\section*{Specific mass shift of the $1s2p$ and $1s^2\,2p$ states in the hydrogenic limit}

An ion consists of a spinless point nucleus of mass $M$ and charge $Ze$, and of $N_e$ electrons of mass $m$ and charge $-e$. We use units with $\hbar=c=1$ and $e^2/4\pi=\alpha$, and write $\xi=Z\alpha$. The mass shift of a level is its energy at finite $M$ minus its energy at infinite $M$, so that a positive shift raises the level. Problems 1 to 5 rest on the Schr\"odinger equation with Coulomb forces. Problem 6 repeats the three-electron calculation with Dirac orbitals, and Problem 7 applies both to lithium-like neodymium. Radiative corrections are left out throughout.

\subsection*{Problem 1. Separation of the centre of mass}

Let $\mathbf R_0,\mathbf P_0$ be the position and momentum of the nucleus, and $\mathbf R_i,\mathbf P_i$ those of the electrons. Starting from
\begin{equation}
H_{\rm lab}=\frac{\mathbf P_0^2}{2M}+\sum_i\frac{\mathbf P_i^2}{2m}
-\sum_i\frac{\xi}{|\mathbf R_i-\mathbf R_0|}
+\sum_{i<j}\frac{\alpha}{|\mathbf R_i-\mathbf R_j|},
\end{equation}
find the Hamiltonian of the internal motion.

\paragraph{Solution.}
With the total mass $M_t=M+N_em$, introduce
\begin{equation}
\mathbf R=\frac{1}{M_t}\Big(M\mathbf R_0+m\sum_i\mathbf R_i\Big),
\qquad \mathbf r_i=\mathbf R_i-\mathbf R_0 ,
\end{equation}
and the conjugate momenta $\mathbf P=-i\nabla_{\mathbf R}$ and $\mathbf p_i=-i\nabla_{\mathbf r_i}$. The chain rule gives
\begin{equation}
\mathbf P_i=\mathbf p_i+\frac{m}{M_t}\,\mathbf P,
\qquad
\mathbf P_0=-\sum_i\mathbf p_i+\frac{M}{M_t}\,\mathbf P .
\end{equation}
In the kinetic energy the electrons contribute the cross term $\mathbf P\cdot\sum_i\mathbf p_i/M_t$, and the nucleus contributes the same term with the opposite sign. What remains is
\begin{equation}
T=\frac{\mathbf P^2}{2M_t}+\sum_i\frac{\mathbf p_i^2}{2m}
+\frac{1}{2M}\Big(\sum_i\mathbf p_i\Big)^2 .
\label{eq:sms-kinetic}
\end{equation}
The potential energy does not depend on $\mathbf R$, so $\mathbf P$ is conserved, and we choose $\mathbf P=0$. The last term of \eqref{eq:sms-kinetic} is then the kinetic energy of the nucleus, whose momentum balances that of the electrons. Its squares $\mathbf p_i^2/2M$ combine with the electron kinetic energies and replace $m$ by the reduced mass $\mu=mM/(m+M)$. Each product of two different momenta occurs twice. Hence
\begin{equation}
H=\sum_i\Big(\frac{\mathbf p_i^2}{2\mu}-\frac{\xi}{r_i}\Big)
+\sum_{i<j}\frac{\alpha}{r_{ij}}+H_{\rm SMS},
\qquad
H_{\rm SMS}=\frac1M\sum_{i<j}\mathbf p_i\cdot\mathbf p_j ,
\label{eq:sms-H}
\end{equation}
where $r_{ij}=|\mathbf r_i-\mathbf r_j|$. The replacement $m\to\mu$ produces the \emph{normal mass shift} (NMS), and $H_{\rm SMS}$ produces the \emph{specific mass shift} (SMS).

\subsection*{Problem 2. Scaling and the hydrogenic limit}

Write \eqref{eq:sms-H} in dimensionless form. Find the normal mass shift, and express the specific mass shift to first order in $m/M$. For the configurations $1s2l$ and $1s^2\,2l$, identify the states in which it is to be evaluated when $1/Z\to0$.

\paragraph{Solution.}
Put $\mathbf r_i=\mathbf x_i/(\mu\xi)$ and $\mathbf p_i=\mu\xi\,\mathbf q_i$, with $\mathbf q_i=-i\nabla_{\mathbf x_i}$. Since $\alpha=\xi/Z$,
\begin{equation}
H=\mu\xi^2\Big[\sum_i h_i+\frac1Z\sum_{i<j}\frac1{x_{ij}}
+\frac{\mu}{M}\sum_{i<j}\mathbf q_i\cdot\mathbf q_j\Big],
\qquad h=\frac{\mathbf q^2}{2}-\frac1x .
\label{eq:sms-scaled}
\end{equation}
Without its last term the bracket contains no mass. An eigenvalue $E_\infty$ for infinite $M$ therefore becomes $(\mu/m)E_\infty$, and
\begin{equation}
\Delta E_{\rm NMS}=-\frac{m}{M+m}\,E_\infty .
\label{eq:sms-nms}
\end{equation}
The last term is treated by first-order perturbation theory. Its prefactor $\mu^2\xi^2/M$ equals $m^2\xi^2/M$ to first order in $m/M$, so that
\begin{equation}
\Delta E_{\rm SMS}=\frac{m^2\xi^2}{M}
\Big\langle\sum_{i<j}\mathbf q_i\cdot\mathbf q_j\Big\rangle .
\label{eq:sms-first}
\end{equation}
By the \emph{hydrogenic limit} we mean the term of zeroth order in $1/Z$ of this expectation value.

The unperturbed operator $\sum_ih_i$ has one-electron energies $-1/2n^2$. Its two-electron level at $-5/8$ contains the terms $1s2s\;{}^1S,{}^3S$ and $1s2p\;{}^1P,{}^3P$. Its three-electron level at $-9/8$ contains $1s^2\,2s\;{}^2S$ and $1s^2\,2p\;{}^2P$. Both perturbations in \eqref{eq:sms-scaled} commute with the total orbital angular momentum and with the total spin, and each pair $(L,S)$ occurs once in its level. Within a level both perturbations are thus diagonal in the $LS$ states and constant within each term. These states, built from hydrogenic orbitals, are the ones to use in \eqref{eq:sms-first}.

\subsection*{Problem 3. The one-electron matrix element}

Write $\mathbf q_{ab}=\langle a|\mathbf q|b\rangle$. Show that $\mathbf q_{ab}$ vanishes between orbitals of equal parity, and calculate it between the normalised orbitals
\begin{equation}
\phi_{1s}=\frac{e^{-x}}{\sqrt\pi},
\qquad
\phi_{2p,k}=\frac{x_k\,e^{-x/2}}{4\sqrt{2\pi}},
\end{equation}
where $k$ labels the three Cartesian components. Check the result against the dipole matrix element.

\paragraph{Solution.}
Under inversion $\mathbf q$ changes sign. Between orbitals of equal parity this gives $\mathbf q_{ab}=-\mathbf q_{ab}=0$. In particular, the diagonal elements vanish for orbitals of definite parity, and so do all elements between two $s$ orbitals.

For the remaining element we use $q_l\phi_{1s}=i(x_l/x)\phi_{1s}$ and the angular integral $\int d\Omega\,x_kx_l/x^2=(4\pi/3)\delta_{kl}$:
\begin{equation}
\langle 2p,k|q_l|1s\rangle
=\frac{i\,\delta_{kl}}{3\sqrt2}\int_0^\infty x^3e^{-3x/2}\,dx
=\frac{i\,\delta_{kl}}{3\sqrt2}\;3!\Big(\frac23\Big)^4
=i\,\frac{2^4\sqrt2}{3^4}\,\delta_{kl}.
\end{equation}
We write this as
\begin{equation}
\langle 2p,k|q_l|1s\rangle=i\sqrt K\,\delta_{kl},
\qquad K=\frac{2^9}{3^8}=0.07804.
\label{eq:sms-K}
\end{equation}
Any normalised $2p$ orbital is a combination $\sum_kc_k\phi_{2p,k}$ with $\sum_k|c_k|^2=1$. Its matrix element has the components $i\sqrt K\,c_l^*$, so that $|\mathbf q_{2p,1s}|^2=K$ for every orientation.

For the check, the dipole integral has one more power of $x$:
\begin{equation}
\langle 2p,k|x_l|1s\rangle
=\frac{\delta_{kl}}{3\sqrt2}\;4!\Big(\frac23\Big)^5
=\frac{2^7\sqrt2}{3^5}\,\delta_{kl}.
\end{equation}
The identity $\mathbf q=i[h,\mathbf x]$ multiplies it by $i$ times the energy difference $-\tfrac18+\tfrac12=\tfrac38$, which reproduces \eqref{eq:sms-K}.

\subsection*{Problem 4. Two electrons}

Find the specific mass shift of the terms $1s2p\;{}^1P$ and $1s2p\;{}^3P$, and of the configurations $1s^2$ and $1s2s$. Give the total mass shift of the $P$ terms to first order in $m/M$.

\paragraph{Solution.}
For two different orthonormal orbitals $a$ and $b$ the spatial wave functions are
\begin{equation}
\Psi_\pm=\frac{1}{\sqrt2}\big[\phi_a(\mathbf x_1)\phi_b(\mathbf x_2)
\pm\phi_b(\mathbf x_1)\phi_a(\mathbf x_2)\big].
\end{equation}
The Pauli principle pairs the upper sign with the singlet and the lower sign with the triplet. The operator $\mathbf q_1\cdot\mathbf q_2$ is a sum of products of one-electron operators, so its matrix elements factorise:
\begin{equation}
\langle\Psi_\pm|\mathbf q_1\cdot\mathbf q_2|\Psi_\pm\rangle
=\mathbf q_{aa}\cdot\mathbf q_{bb}\pm\mathbf q_{ab}\cdot\mathbf q_{ba}
=\pm|\mathbf q_{ab}|^2 .
\end{equation}
The direct term vanishes by parity, and in the exchange term $\mathbf q_{ba}=\mathbf q_{ab}^*$ because $\mathbf q$ is Hermitian. With \eqref{eq:sms-first} and \eqref{eq:sms-K},
\begin{equation}
\Delta E_{\rm SMS}(1s2p\;{}^1P)=+K\,\frac{m^2\xi^2}{M},
\qquad
\Delta E_{\rm SMS}(1s2p\;{}^3P)=-K\,\frac{m^2\xi^2}{M}.
\label{eq:sms-two}
\end{equation}
For $1s2s$ the exchange term vanishes by parity as well. For $1s^2$ the spatial function is a simple product, and the expectation value is $\mathbf q_{1s,1s}\cdot\mathbf q_{1s,1s}=0$.

The total shift follows from \eqref{eq:sms-nms} with $E_\infty=-\tfrac58m\xi^2$:
\begin{equation}
\Delta E_{\rm NMS}+\Delta E_{\rm SMS}=\Big(\frac58\pm K\Big)\frac{m^2\xi^2}{M}.
\end{equation}
The virial theorem gives $\langle\mathbf q^2\rangle=1/n^2$ for a hydrogenic orbital, so $\langle(\mathbf q_1+\mathbf q_2)^2\rangle=1+\tfrac14\pm2K$. The total shift is therefore the mean kinetic energy of the nucleus in \eqref{eq:sms-kinetic}. In the singlet the electron momenta are positively correlated and the nucleus carries more kinetic energy. In the triplet they are negatively correlated and it carries less.

\subsection*{Problem 5. One electron outside the closed $1s$ shell}

Evaluate \eqref{eq:sms-first} for a Slater determinant of orthonormal spin orbitals of definite parity. Apply the result to $1s^2\,2p$, for both values of the total angular momentum $j$, and to states built from $s$ orbitals alone.

\paragraph{Solution.}
For a symmetric pair operator $w$, the Slater--Condon rule gives the expectation value in a determinant as a sum over pairs of occupied spin orbitals:
\begin{equation}
\Big\langle\sum_{i<j}w_{ij}\Big\rangle
=\sum_{a<b}\big(\langle ab|w|ab\rangle-\langle ab|w|ba\rangle\big).
\label{eq:sms-slater}
\end{equation}
For $w_{12}=\mathbf q_1\cdot\mathbf q_2$ the direct terms vanish as before, and
\begin{equation}
\Big\langle\sum_{i<j}\mathbf q_i\cdot\mathbf q_j\Big\rangle
=-\sum_{a<b}|\mathbf q_{ab}|^2 ,
\label{eq:sms-det}
\end{equation}
where $\mathbf q_{ab}$ now includes the overlap of the spin functions.

Let $\chi_\lambda$, with $\lambda=\pm\tfrac12$, be the two basis spinors. Every state of $1s^2\,2p$ is a single determinant of the core orbitals $\phi_{1s}\chi_\lambda$ and a valence orbital
\begin{equation}
v=\sum_{k,\lambda}c_{k\lambda}\,\phi_{2p,k}\,\chi_\lambda ,
\qquad \sum_{k,\lambda}|c_{k\lambda}|^2=1 .
\end{equation}
The pair of core orbitals contributes nothing, since they have equal parity. For the two core--valence pairs, \eqref{eq:sms-K} gives $\langle v|q_l|1s,\lambda\rangle=i\sqrt K\,c_{l\lambda}^*$, and the sum in \eqref{eq:sms-det} is
\begin{equation}
\sum_{\lambda}\sum_l|\langle v|q_l|1s,\lambda\rangle|^2
=K\sum_{l,\lambda}|c_{l\lambda}|^2=K .
\end{equation}
The closed shell thus contributes $K$ once: a valence electron of definite spin projection exchanges with the one core electron that has the same projection. The coefficients $c_{k\lambda}$ have dropped out, so the result holds for the combinations with $j=\tfrac12$ and with $j=\tfrac32$ alike.

In a state built from $s$ orbitals alone, every term of the expectation value contains a matrix element of $\mathbf q$ between two $s$ orbitals, and the shift is zero. Together with \eqref{eq:sms-two} we have
\begin{equation}
\Delta E_{\rm SMS}=\frac{2^9}{3^8}\,\frac{m^2(Z\alpha)^2}{M}\times
\begin{cases}
+1, & 1s2p\;{}^1P,\\
-1, & 1s2p\;{}^3P,\\
-1, & 1s^2\,2p\;{}^2P_{1/2},\ {}^2P_{3/2},\\
\phantom{+}0, & 1s^2,\ 1s2s,\ 1s^2\,2s .
\end{cases}
\label{eq:sms-result}
\end{equation}
This result holds for nonrelativistic electrons and a point nucleus, to first order in $m/M$ and to zeroth order in $1/Z$.

\subsection*{Problem 6. The $1s^2\,2p_{1/2}$ state with Dirac orbitals}

Let the orbitals be eigenstates of $h_D=\boldsymbol\alpha\cdot\mathbf p+\beta m-\xi/r$, with the Dirac matrices $\boldsymbol\alpha,\beta$ in the standard representation and $\xi<\sqrt3/2$. Take as given Shabaev's recoil operator, whose expectation value contains the shift of first order in $m/M$ through order $\xi^4m^2/M$:
\begin{equation}
H_M=\frac1{2M}\sum_{i,j}\big(\mathbf p_i\cdot\mathbf p_j-\mathbf D_i\cdot\mathbf p_j-\mathbf p_i\cdot\mathbf D_j\big),
\qquad
\mathbf D=\frac{\xi}{2r}\big[\boldsymbol\alpha+\hat{\mathbf r}\,(\boldsymbol\alpha\cdot\hat{\mathbf r})\big].
\label{eq:sms-HM}
\end{equation}
Its terms with $i\ne j$ define the specific mass shift. Put $x=m\xi r$, $\gamma=\sqrt{1-\xi^2}$ and $N=\sqrt{2(1+\gamma)}$, and let $\boldsymbol\sigma$ be the Pauli matrices. The $1s$ and $2p_{1/2}$ orbitals, of energies $m\gamma$ and $mN/2$, are
\begin{equation}
u_\lambda=\frac1{\sqrt{4\pi}}\begin{pmatrix}g\,\chi_\lambda\\ -if\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_\lambda\end{pmatrix},
\qquad
v_{\lambda'}=\frac1{\sqrt{4\pi}}\begin{pmatrix}-G\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_{\lambda'}\\ iF\,\chi_{\lambda'}\end{pmatrix}.
\end{equation}
With $y=2x/[N(N+1)]$, their radial functions, normalised with the measure $x^2dx$, are
\begin{equation}
\begin{aligned}
g&=C_1x^{\gamma-1}e^{-x}, &
G&=C_2\sqrt{2+N}\;x^{\gamma-1}e^{-x/N}(y+2-N),\\
f&=-\frac{\sqrt{4-N^2}}{N}\,g, &
F&=C_2\sqrt{2-N}\;x^{\gamma-1}e^{-x/N}(N-y),\\
C_1^2&=\frac{2^{2\gamma-1}N^2}{\Gamma(2\gamma+1)}, &
C_2^2&=\Big(\frac2N\Big)^{2\gamma+1}\frac{N+1}{8N\,\Gamma(2\gamma+1)} .
\end{aligned}
\end{equation}
Find the factor $Q(\xi)$ that multiplies \eqref{eq:sms-result} for $1s^2\,2p_{1/2}$, and show that $Q\to1$ as $\xi\to0$.

\paragraph{Solution.}
Both $\mathbf p$ and $\mathbf D$ are Hermitian and odd under inversion. The direct terms in \eqref{eq:sms-slater} and the core--core term therefore vanish, and
\begin{equation}
\Delta E_{\rm SMS}=-\frac1M\sum_\lambda\Big[|\mathbf p_{uv}|^2
-2\,{\rm Re}\big(\mathbf p_{uv}^*\cdot\mathbf D_{uv}\big)\Big],
\label{eq:sms-exch}
\end{equation}
where $uv$ stands for the pair $u_\lambda,v_{\lambda'}$. For $1s^2\,2s$ all orbitals have equal parity, and the shift is again zero.

The momentum element follows from $[h_D,\mathbf p]=i\xi\,\hat{\mathbf r}/r^2$. The overlap density is $u_\lambda^\dagger v_{\lambda'}=-(gG+fF)\,\chi_\lambda^\dagger\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_{\lambda'}/4\pi$, and the angular average of $\hat{\mathbf r}(\boldsymbol\sigma\cdot\hat{\mathbf r})$ is $\boldsymbol\sigma/3$. Hence
\begin{equation}
\mathbf p_{uv}=\frac{im\xi A}{3}\,\boldsymbol\sigma_{\lambda\lambda'},
\qquad
A=\frac{\xi^2}{N/2-\gamma}\int_0^\infty(gG+fF)\,dx .
\end{equation}
The operator $\mathbf D$ connects upper with lower components through $\boldsymbol\tau=\boldsymbol\sigma+\hat{\mathbf r}(\boldsymbol\sigma\cdot\hat{\mathbf r})$. The product $gF$ comes with $\boldsymbol\tau$, whose average is $4\boldsymbol\sigma/3$. The product $fG$ comes with $(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\boldsymbol\tau\,(\boldsymbol\sigma\cdot\hat{\mathbf r})=3\hat{\mathbf r}(\boldsymbol\sigma\cdot\hat{\mathbf r})-\boldsymbol\sigma$, whose average is zero. Thus
\begin{equation}
\mathbf D_{uv}=\frac{im\xi B}{3}\,\boldsymbol\sigma_{\lambda\lambda'},
\qquad
B=2\xi\int_0^\infty gF\,x\,dx .
\end{equation}
Since $\sum_\lambda|\boldsymbol\sigma_{\lambda\lambda'}|^2=3$, equation \eqref{eq:sms-exch} becomes
\begin{equation}
\Delta E_{\rm SMS}=-K\,\frac{m^2\xi^2}{M}\,Q,
\qquad Q=\frac{1}{3}\frac{A^2}{K}\Big(1-\frac{2B}{A}\Big).
\label{eq:sms-Qdef}
\end{equation}

To do the radial integrals put $b=1+1/N$, and use $\gamma=N^2/2-1$ and $\xi^2=N^2(4-N^2)/4$. The first integrand reduces to
\begin{equation}
gG+fF=C_1C_2\sqrt{2+N}\;\frac{2y}{N}\,x^{2\gamma-2}e^{-bx}.
\end{equation}
With $\int_0^\infty x^{s-1}e^{-bx}dx=\Gamma(s)/b^s$ we find
\begin{equation}
A=2(N+2)\,W,\qquad B=N(2-N)(N^3+N+4)\,W,\qquad
W=\frac{C_1C_2\sqrt{2+N}\;\Gamma(2\gamma)}{(N+1)^2\,b^{2\gamma}} .
\end{equation}
Inserting the normalisation constants gives
\begin{equation}
Q=\frac{3^7}{2^{12}\gamma^2}\Big(\frac{N+2}{N+1}\Big)^3
\Big[\frac{4N}{(N+1)^2}\Big]^{2\gamma}
\Big[1-\frac{N(2-N)(N^3+N+4)}{N+2}\Big].
\label{eq:sms-Q}
\end{equation}
To order $\xi^2$ we have $\gamma=1-\xi^2/2$ and $N=2-\xi^2/4$, so that $\tfrac{1}{3}(A^2/K)=1+(\tfrac{55}{48}+\ln\tfrac98)\xi^2$ and $2B/A=\tfrac74\xi^2$. Therefore
\begin{equation}
Q=1-\Big(\frac{29}{48}-\ln\frac98\Big)\xi^2+O(\xi^4),
\label{eq:sms-Qexp}
\end{equation}
and \eqref{eq:sms-result} is recovered as $\xi\to0$.

\subsection*{Problem 7. The $2s$--$2p_{1/2}$ isotope shift of lithium-like neodymium}

For Nd$^{57+}$, with $Z=60$, define the interval and its isotope shift by
\begin{equation}
\mathcal E=E(1s^2\,2p_{1/2})-E(1s^2\,2s),
\qquad
\delta\mathcal E=\mathcal E({}^{150}{\rm Nd})-\mathcal E({}^{142}{\rm Nd}).
\end{equation}
The atomic masses are given as 141.9077 amu for $^{142}$Nd and 149.9209 amu for $^{150}$Nd. Take the nuclear masses $M_{142}$ and $M_{150}$ to be the atomic masses minus $Zm$. Find the recoil contribution to $\delta\mathcal E$ (a) in the nonrelativistic hydrogenic limit and (b) with Dirac orbitals. For (b), use Shabaev's formula: a term with $i=j$ in \eqref{eq:sms-HM} has the expectation value $(m^2-E^2)/2M$ in a Dirac--Coulomb orbital of energy $E$, rest energy included.

\paragraph{Solution.}
(a) At zeroth order in $1/Z$ both configurations have $E_\infty=-\tfrac98m\xi^2$, so their normal shifts \eqref{eq:sms-nms} cancel in $\mathcal E$. By \eqref{eq:sms-scaled} the electron repulsion splits them at order $m\xi^2/Z$. The normal shift of this splitting is of order $m^2\xi^2/(ZM)$, which is beyond the hydrogenic limit. The recoil contribution is thus the difference of the specific shifts. By \eqref{eq:sms-result} the $1s^2\,2s$ level has none, and $\mathcal E$ changes by $-Km^2\xi^2/M$.

Here $\xi=0.4378$, and with the electron rest energy restored, $Kmc^2\xi^2=7.645$ keV. Multiplying by $-m/M$ gives a specific shift of $-29.56$ meV for $^{142}$Nd and $-27.98$ meV for $^{150}$Nd. Their difference is
\begin{equation}
\delta\mathcal E_{\rm hyd}=\frac{2^9}{3^8}\,mc^2(Z\alpha)^2
\Big(\frac{m}{M_{142}}-\frac{m}{M_{150}}\Big)
=1.58\ {\rm meV},
\label{eq:sms-Nd}
\end{equation}
or 382 GHz in frequency. The sign is positive because the exchange term lowers the $2p_{1/2}$ level less in the heavier isotope.

(b) The Dirac--Coulomb energy depends on $n$ and $j$ but not on parity, so the $2s$ and $2p_{1/2}$ orbitals both have $E=mN/2$. By Shabaev's formula their one-electron recoil shifts are equal, and those of the core are common to the two levels. The one-electron terms again cancel in $\mathcal E$, and \eqref{eq:sms-Qdef} gives $\delta\mathcal E=Q\,\delta\mathcal E_{\rm hyd}$.

Through order $\xi^4m^2/M$, the order to which \eqref{eq:sms-HM} is complete, equation \eqref{eq:sms-Qexp} gives $Q=0.907$ and $\delta\mathcal E=1.43$ meV. The unexpanded expectation value of the same operator follows from \eqref{eq:sms-Q}. With $\gamma=0.8991$ and $N=1.9489$ it gives $Q=0.864$ and
\begin{equation}
\delta\mathcal E=Q\,\delta\mathcal E_{\rm hyd}=1.37\ {\rm meV},
\end{equation}
which is 14 per cent below \eqref{eq:sms-Nd}.

The step from the closed form \eqref{eq:sms-Q} to its expansion \eqref{eq:sms-Qexp} is illustrated in the figure, which shows both forms of $Q$ for $1s^2\,2p_{1/2}$ against $Z$, with $\xi=Z\alpha$ and a point nucleus. They agree for light ions and fall below the nonrelativistic value $Q=1$ as $Z$ grows, the unexpanded form faster, so that at neodymium, $Z=60$, they differ by 0.043. The gap between the curves begins at order $\xi^4$ in $Q$, or $\xi^6m^2/M$ in the shift, which is beyond the order to which $H_M$ is complete.

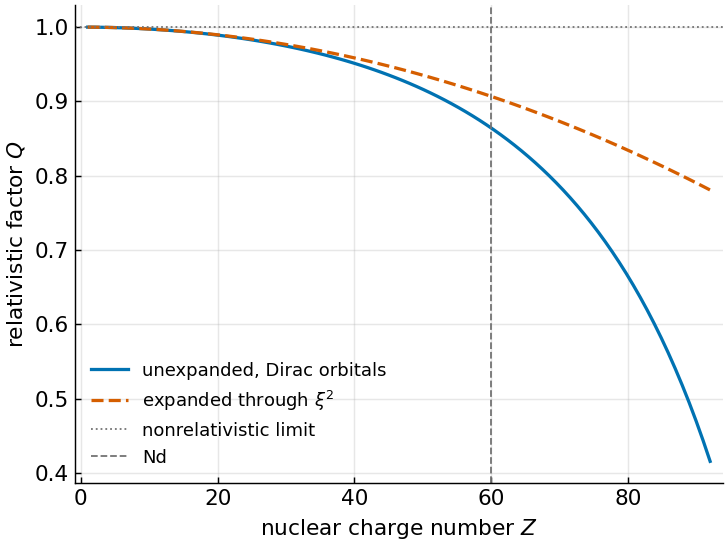

These values are the recoil part of the isotope shift within the Hamiltonian \eqref{eq:sms-H} for (a) and within the operator $H_M$ for (b), to first order in $m/M$ and zeroth order in $1/Z$. They refer to point nuclei and so contain no contribution from a difference in nuclear charge radius. Under these premises, and with $H_M$ complete only through order $\xi^4m^2/M$, the shift of the $2s$--$2p_{1/2}$ interval given by either operator is the specific mass shift that arises from exchange of the $2p_{1/2}$ electron with the $1s$ shell.